# Coherent and incoherent neutron cross-sections: a wrong average and its repair

## The wrong attempt

**Lecturer:** The attempt you have brought is wrong: to get the coherent part it averages cross-sections where lengths have to be averaged. State its premises first, since the mended derivation will use the same ones.

**Student:** There are $N$ nuclei fixed at positions $\mathbf r_j$. A nucleus at the origin turns an incident wave $e^{i\mathbf k\cdot\mathbf r}$ into a spherical wave $-b\,e^{ikr}/r$, with a real scattering length $b$ that is independent of energy and angle. The neutron is scattered at most once, so the amplitudes from the nuclei add with phase factors $e^{i\mathbf Q\cdot\mathbf r_j}$, where $\mathbf Q=\mathbf k-\mathbf k'$ is the incident minus the outgoing wave vector.

The beam is unpolarised, and the nuclear spins are unpolarised and independent of one another. All spin states have the same energy, so $k'=k$. The detector counts neutrons of either spin. Angular momenta are in units of $\hbar$.

**Lecturer:** What do you mean by the coherent and the incoherent cross-section?

**Student:** I define them as the coefficients, per nucleus, in

$$
\frac{d\sigma}{d\Omega}=\frac{\sigma_{\rm coh}}{4\pi}\,|F(\mathbf Q)|^2+N\,\frac{\sigma_{\rm inc}}{4\pi},
\qquad
F(\mathbf Q)=\sum_{j=1}^N e^{i\mathbf Q\cdot\mathbf r_j}.
\tag{1}
$$

The first term carries the interference between sites, and the second is independent of the positions. For $N=1$ we have $|F|^2=1$, so integration over the solid angle gives the scattering cross-section of one nucleus, $\sigma_s=\sigma_{\rm coh}+\sigma_{\rm inc}$.

For a single isotope of spin $I$, the neutron and the nucleus couple to total spin $J=I+\tfrac12$, with length $b_+$, or to $J=I-\tfrac12$, with length $b_-$. For numbers I take a model hydrogen nucleus with the assumed parameters $I$ = 0.5, $b_+$ = 10.8 fm and $b_-$ = −47.4 fm. The numerical results are those of this model.

**Lecturer:** Now give the five lines of the wrong attempt.

**Student:** The two channels contain $2I+2$ and $2I$ of the $2(2I+1)$ equally probable spin states, so their weights are

$$
w_+=\frac{I+1}{2I+1},\qquad w_-=\frac{I}{2I+1}.
\tag{W1}
$$

For my model these are $\tfrac34$ and $\tfrac14$. Each channel has the cross-section

$$
\sigma_\pm=4\pi b_\pm^2,
\tag{W2}
$$

which gives $\sigma_+$ = 1466 fm² and $\sigma_-$ = 28234 fm². Coherent scattering is the scattering of the average nucleus, so I average the two. With a superscript W for the results of this attempt,

$$
\sigma_{\rm coh}^{\rm W}=w_+\sigma_++w_-\sigma_-=4\pi\langle b^2\rangle
\qquad\text{(wrong)},
\tag{W3}
$$

where $\langle b^2\rangle=w_+b_+^2+w_-b_-^2$. That is 8158 fm². The cross-section $\sigma_s$ of one nucleus is the same weighted mean, so nothing is left over:

$$
\sigma_{\rm inc}^{\rm W}=\sigma_s-\sigma_{\rm coh}^{\rm W}=0
\qquad\text{(wrong)}.
\tag{W4}
$$

Putting both into (1), I get

$$
\left(\frac{d\sigma}{d\Omega}\right)^{\rm W}=\langle b^2\rangle\,|F(\mathbf Q)|^2
\qquad\text{(wrong)}.
\tag{W5}
$$

I don't see what is objectionable. There is one isotope on every site, so there is no disorder to produce a background. And for one nucleus (W5) gives the right cross-section.

## The symptom

**Lecturer:** One nucleus tests the sum $\sigma_{\rm coh}+\sigma_{\rm inc}$ and says nothing about how it is divided. Take two nuclei, and put $\varphi=\mathbf Q\cdot(\mathbf r_2-\mathbf r_1)$. Let the wavelength be short enough for $\varphi=\pi$ to be reached. What do you predict there?

**Student:** For a pair $|F|^2=2+2\cos\varphi$, which vanishes at $\varphi=\pi$. No neutrons go in that direction. Two equal waves in antiphase cancel, so I am content with that.

**Lecturer:** They cancel if they lead to the same final state. Follow the spins for $I=\tfrac12$, writing $\uparrow,\downarrow$ for the neutron and $\Uparrow,\Downarrow$ for a nucleus. The state $|{\uparrow\Downarrow}\rangle$ is the sum of the triplet state $(|{\uparrow\Downarrow}\rangle+|{\downarrow\Uparrow}\rangle)/\sqrt2$ and the singlet state $(|{\uparrow\Downarrow}\rangle-|{\downarrow\Uparrow}\rangle)/\sqrt2$, divided by $\sqrt2$. Scattering multiplies the triplet part by $b_+$ and the singlet part by $b_-$. Call the operator that does this $\hat b$, and apply it.

**Student:** Collecting terms, I find

$$
\hat b\,|{\uparrow\Downarrow}\rangle=\frac{b_++b_-}{2}\,|{\uparrow\Downarrow}\rangle+\frac{b_+-b_-}{2}\,|{\downarrow\Uparrow}\rangle .
\tag{2}
$$

So an antiparallel neutron and nucleus can exchange their spins, with amplitude $(b_+-b_-)/2$. A parallel pair is a pure triplet and keeps its spins.

**Lecturer:** Now start the two nuclei in any state of definite spin projections. A flip at nucleus 1 leaves nucleus 1 reversed, and a flip at nucleus 2 leaves nucleus 2 reversed. These final states are orthogonal, so their probabilities add, whatever the phase $\varphi$. Each nucleus is antiparallel to the neutron with probability $\tfrac12$. The spin-flip scattering of the pair is therefore

$$
\left(\frac{d\sigma}{d\Omega}\right)_{\rm flip}=2\cdot\frac12\cdot\left(\frac{b_+-b_-}{2}\right)^2=\frac{(b_+-b_-)^2}{4}.
\tag{3}
$$

In your model this is 847 fm² per steradian in every direction, including the one where you predict zero.

**Student:** Couldn't the scattering without a flip make up the difference?

**Lecturer:** It is a sum of squared moduli, so it cannot be negative. Equation (3) is a lower bound on the scattering of the pair, and (W5) violates it whenever $b_+\ne b_-$. That is the symptom: a vanishing incoherent cross-section for a nucleus whose two lengths differ. Your sites hold the same isotope, but their spin states differ at random, and that is disorder.

## The faulty line

**Student:** Then which line fails? The weights are a count of states, and (W2) is the squared amplitude times the solid angle.

**Lecturer:** Both stand. The faulty line is (W3), and (W4) and (W5) inherit its error. The weighted mean of $\sigma_+$ and $\sigma_-$ is $\sigma_s$, and you identified it with $\sigma_{\rm coh}$ without calculating any interference term.

**Student:** But an unpolarised ensemble is a statistical mixture. In a mixture one averages probabilities, and cross-sections are probabilities. Why should I average an amplitude?

**Lecturer:** Average probabilities, but take those of the whole sample. The sum over sites is done before squaring. Apart from an overall minus sign, the amplitude of the sample is the spin operator

$$
\hat M=\sum_j \hat b_j\,e^{i\mathbf Q\cdot\mathbf r_j}.
$$

For an initial spin state $|i\rangle$, completeness of the final spin states gives $\sum_f|\langle f|\hat M|i\rangle|^2=\langle i|\hat M^\dagger\hat M|i\rangle$. There are $D=2(2I+1)^N$ equally probable initial states, so define the average of an operator by $\langle X\rangle=\operatorname{Tr}X/D$. Each $\hat b_j$ has real eigenvalues and orthogonal eigenspaces and is Hermitian, so

$$
\frac{d\sigma}{d\Omega}=\langle\hat M^\dagger\hat M\rangle=\sum_{j,l}\langle\hat b_j\hat b_l\rangle\,e^{i\mathbf Q\cdot(\mathbf r_l-\mathbf r_j)}.
\tag{4}
$$

Which terms of (4) depend on the positions?

**Student:** Those with $j\ne l$. They contain the product of the lengths at two different sites. The square of one length appears in the terms with $j=l$, and those have no phase.

**Lecturer:** Your (W5) is (4) with $\langle\hat b_j\hat b_l\rangle$ replaced by $\langle b^2\rangle$ for every pair of sites. Since the trace is cyclic,

$$
\big\langle(\hat b_j-\hat b_l)^2\big\rangle=2\langle b^2\rangle-2\langle\hat b_j\hat b_l\rangle ,
$$

so your replacement sets the mean square difference between two sites to zero.

## The mended derivation

**Student:** I have an objection. The nuclear spins are independent, but the channel is a property of the neutron and a nucleus together, and the same neutron meets both nuclei. That could correlate the lengths at the two sites.

**Lecturer:** Then keep the neutron spin $\mathbf s$ in the calculation. From $\mathbf J=\mathbf I+\mathbf s$ we have

$$
2\,\mathbf s\cdot\mathbf I=J(J+1)-I(I+1)-\tfrac34 ,
$$

which equals $I$ in the upper channel and $-(I+1)$ in the lower. An operator with one value in each channel can therefore be written

$$
\hat b_j=\bar b+2B\,\mathbf s\cdot\mathbf I_j ,
\tag{5}
$$

with constants that satisfy $b_+=\bar b+BI$ and $b_-=\bar b-B(I+1)$. Solve for them.

**Student:** Subtracting gives $B$, and substituting back gives $\bar b$:

$$
B=\frac{b_+-b_-}{2I+1},\qquad
\bar b=\frac{(I+1)\,b_++I\,b_-}{2I+1}.
\tag{6}
$$

Spin components have zero trace, so $\langle b\rangle=\bar b$. This is $w_+b_++w_-b_-$, with the weights of (W1) applied to the lengths, signs included.

**Lecturer:** Now multiply two operators of the form (5) and average. The terms linear in $B$ vanish because $\langle s_a\rangle=0$ for each Cartesian component $a$. In the quadratic term the trace factorises into a neutron part and a nuclear part, and the neutron part is $\langle s_as_c\rangle=\tfrac14\delta_{ac}$. Hence

$$
\langle\hat b_j\hat b_l\rangle=\bar b^{\,2}+B^2\langle\mathbf I_j\cdot\mathbf I_l\rangle .
$$

The shared neutron has produced the last term. What is its value?

**Student:** For different sites the trace factorises again, into traces of single nuclear spin components, and it is zero. For the same site $\mathbf I_j^2=I(I+1)$. So

$$
\langle\hat b_j\hat b_l\rangle=\bar b^{\,2}+\delta_{jl}\,B^2I(I+1).
\tag{7}
$$

That answers my objection: the shared neutron would correlate the lengths through a correlation of the nuclear spins, and I assumed there is none.

**Lecturer:** Insert (7) in (4). The constant $\bar b^{\,2}$ multiplies the full double sum of phases, which is $|F|^2$. The remainder contributes once for each site, and the case $j=l$ of (7) shows that it equals $\langle b^2\rangle-\langle b\rangle^2$. Therefore

$$
\frac{d\sigma}{d\Omega}=\langle b\rangle^2\,|F(\mathbf Q)|^2+N\big(\langle b^2\rangle-\langle b\rangle^2\big).
\tag{8}
$$

This proves that the cross-section has the form (1), and it identifies the coefficients:

$$
\boxed{\;\sigma_{\rm coh}=4\pi\langle b\rangle^2,\qquad
\sigma_{\rm inc}=4\pi\big(\langle b^2\rangle-\langle b\rangle^2\big)\;}
\tag{9}
$$

For one isotope, (6) and (7) give

$$
\sigma_{\rm inc}=4\pi B^2I(I+1)=4\pi\,\frac{I(I+1)}{(2I+1)^2}\,(b_+-b_-)^2 .
\tag{10}
$$

A nucleus with $I=0$ has a single length and no spin incoherence.

**Student:** I want to see the spin-flip bound come out of this. The neutron is flipped by the part $2B(s_xI_x+s_yI_y)$ of (5). Each Cartesian component supplies one third of $I(I+1)$, so flips make up two thirds of (10). For $I=\tfrac12$, equation (10) gives $\sigma_{\rm inc}/4\pi=\tfrac3{16}(b_+-b_-)^2$. Two thirds of that, for two nuclei, is $\tfrac14(b_+-b_-)^2$, which is (3). At $\varphi=\pi$ the whole scattering of the pair is $\tfrac38(b_+-b_-)^2$, so the bound is respected.

The plot below shows the scattering of the pair against $\varphi$ for my model, with $I=\tfrac12$, $b_+$ = 10.8 fm and $b_-$ = −47.4 fm. My (W5) swings from 2597 fm²/sr down to zero and falls below the spin-flip bound of 847 fm²/sr over a wide range around $\varphi=\pi$. The mended result (8) stays above the bound at every phase and varies only between 1270 and 1326 fm²/sr.

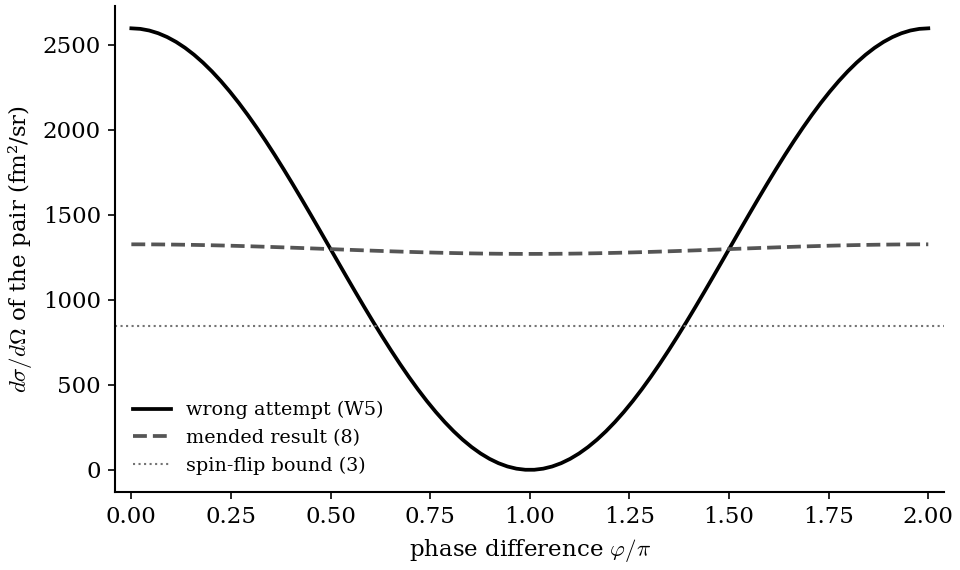

## Mixtures and null scattering

**Student:** Different isotopes are distinguishable particles, though. Once I have the correct $\sigma_{\rm coh}$ for each, surely I may average those.

**Lecturer:** That repeats the slip. Scattering leaves the species at each site unchanged, so the waves from unlike nuclei can lead to the same final state and interfere. Let each site hold species $\alpha$ with probability $x_\alpha$, independently of the other sites, and let the positions be independent of the occupation. Include the occupation in the average. By (7), two different sites holding species $\alpha$ and $\beta$ contribute $\bar b_\alpha\bar b_\beta$, and this happens with probability $x_\alpha x_\beta$. The sum over both species is the square of a mean, so (8) and (9) hold with

$$
\langle b\rangle=\sum_\alpha x_\alpha\bar b_\alpha,\qquad
\langle b^2\rangle=\sum_\alpha x_\alpha\left[\bar b_\alpha^{\,2}+B_\alpha^2I_\alpha(I_\alpha+1)\right].
\tag{11}
$$

Work out two species, with $x_1+x_2=1$.

**Student:** I use $x_1\bar b_1^{\,2}+x_2\bar b_2^{\,2}-(x_1\bar b_1+x_2\bar b_2)^2=x_1x_2(\bar b_1-\bar b_2)^2$. With $\sigma_{{\rm inc},\alpha}$ the value of (10) for species $\alpha$, I get

$$
\sigma_{\rm coh}=4\pi\,(x_1\bar b_1+x_2\bar b_2)^2,
$$

$$
\sigma_{\rm inc}=x_1\sigma_{{\rm inc},1}+x_2\sigma_{{\rm inc},2}+4\pi x_1x_2(\bar b_1-\bar b_2)^2 .
\tag{12}
$$

So the spin-incoherent cross-sections do average, and the random occupation adds a term of its own. The coherent cross-section vanishes when $x_1\bar b_1+(1-x_1)\bar b_2=0$, that is, at

$$
\boxed{\;x_1=\frac{\bar b_2}{\bar b_2-\bar b_1}\;}
\tag{13}
$$

**Lecturer:** This is null scattering. Both fractions are positive at this composition if the two mean lengths have opposite signs; for lengths of the same sign the weighted mean cannot vanish. An average of positive cross-sections has no such zero, so your method misses the effect altogether.

**Student:** A sample made of scatterers cannot stop scattering.

**Lecturer:** It goes on scattering. At the null composition (8) reduces to $N\langle b^2\rangle$, so the averaged intensity is independent of $\mathbf Q$ and has no Bragg peaks, even with the sites on a perfect lattice. There $x_2=-\bar b_1/(\bar b_2-\bar b_1)$, and the occupation term of (12) becomes $-4\pi\bar b_1\bar b_2$, which is positive.

## The size of the error

**Student:** How far off was I for the model hydrogen nucleus?

**Lecturer:** Subtract (9) from (W3):

$$
\sigma_{\rm coh}^{\rm W}-\sigma_{\rm coh}=4\pi\big(\langle b^2\rangle-\langle b\rangle^2\big)=\sigma_{\rm inc}.
\tag{14}
$$

You moved the entire incoherent cross-section into the coherent one. By (10) this is an overestimate for any $I>0$ with $b_+\ne b_-$.

In the model the two contributions to the mean length are $\tfrac34b_+$ = 8.10 fm and $\tfrac14b_-$ = -11.85 fm. They partly cancel and leave $\langle b\rangle$ = −3.75 fm, whereas the root mean square length implied by (W3) is 25.5 fm. For the pair, (8) gives $2\langle b^2\rangle+2\langle b\rangle^2\cos\varphi$ in place of your $2\langle b^2\rangle(1+\cos\varphi)$. The results compare as follows.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $\sigma_{\rm coh}$ (fm²) | 8158 | 177 |
| $\sigma_{\rm inc}$ (fm²) | 0 | 7981 |
| $\sigma_s$ (fm²) | 8158 | 8158 |
| Pair at $\varphi=0$ (fm²/sr) | 2597 | 1326 |
| Pair at $\varphi=\pi$ (fm²/sr) | 0 | 1270 |

Your coherent cross-section is too large by the factor $R=\langle b^2\rangle/\langle b\rangle^2$ = 46.2. You called all of the scattering coherent, and the coherent share is 2.17 per cent.

**Student:** Is the negative sign of $b_-$ to blame for all of that?

**Lecturer:** Reverse it and see. Your (W3) does not change, since it contains squares. The mean length becomes 19.95 fm and the true coherent cross-section 5001 fm², so the factor drops to 1.63. The opposite signs enlarge the error, but unequal lengths suffice to cause it.

**Student:** In the table my pair intensity at $\varphi=0$ is wrong by less than a factor of two. Why should I worry about $R$?

**Lecturer:** Because the two terms of (8) grow differently with $N$. At a Bragg condition where all sites scatter in phase, $|F|^2=N^2$, and the ratio of your intensity to the correct one is

$$
\frac{N^2\langle b^2\rangle}{N^2\langle b\rangle^2+N\big(\langle b^2\rangle-\langle b\rangle^2\big)}=\frac{NR}{N+R-1}.
\tag{15}
$$

This is 1 for one nucleus, which is why your check passed. It is 1.96 for two nuclei and 31.8 for 100, and it tends to $R$ as $N\to\infty$.

**Student:** Then let me try the mixture. I take the model hydrogen as species 1 and, as species 2, a spinless model nucleus with an assumed length of 6 fm. Equation (13) puts the null at $x_1$ = 0.615. By (12) the incoherent cross-section there is 4911 fm² from the spins plus 283 fm² from the occupation, or 5194 fm² in all. My original rule would have called all of that coherent. My second proposal, averaging the correct coherent cross-sections of the two species, would still have given 283 fm², which is the occupation term under the wrong name. Averaging the lengths first and squaring afterwards gives $\sigma_{\rm coh}=0$.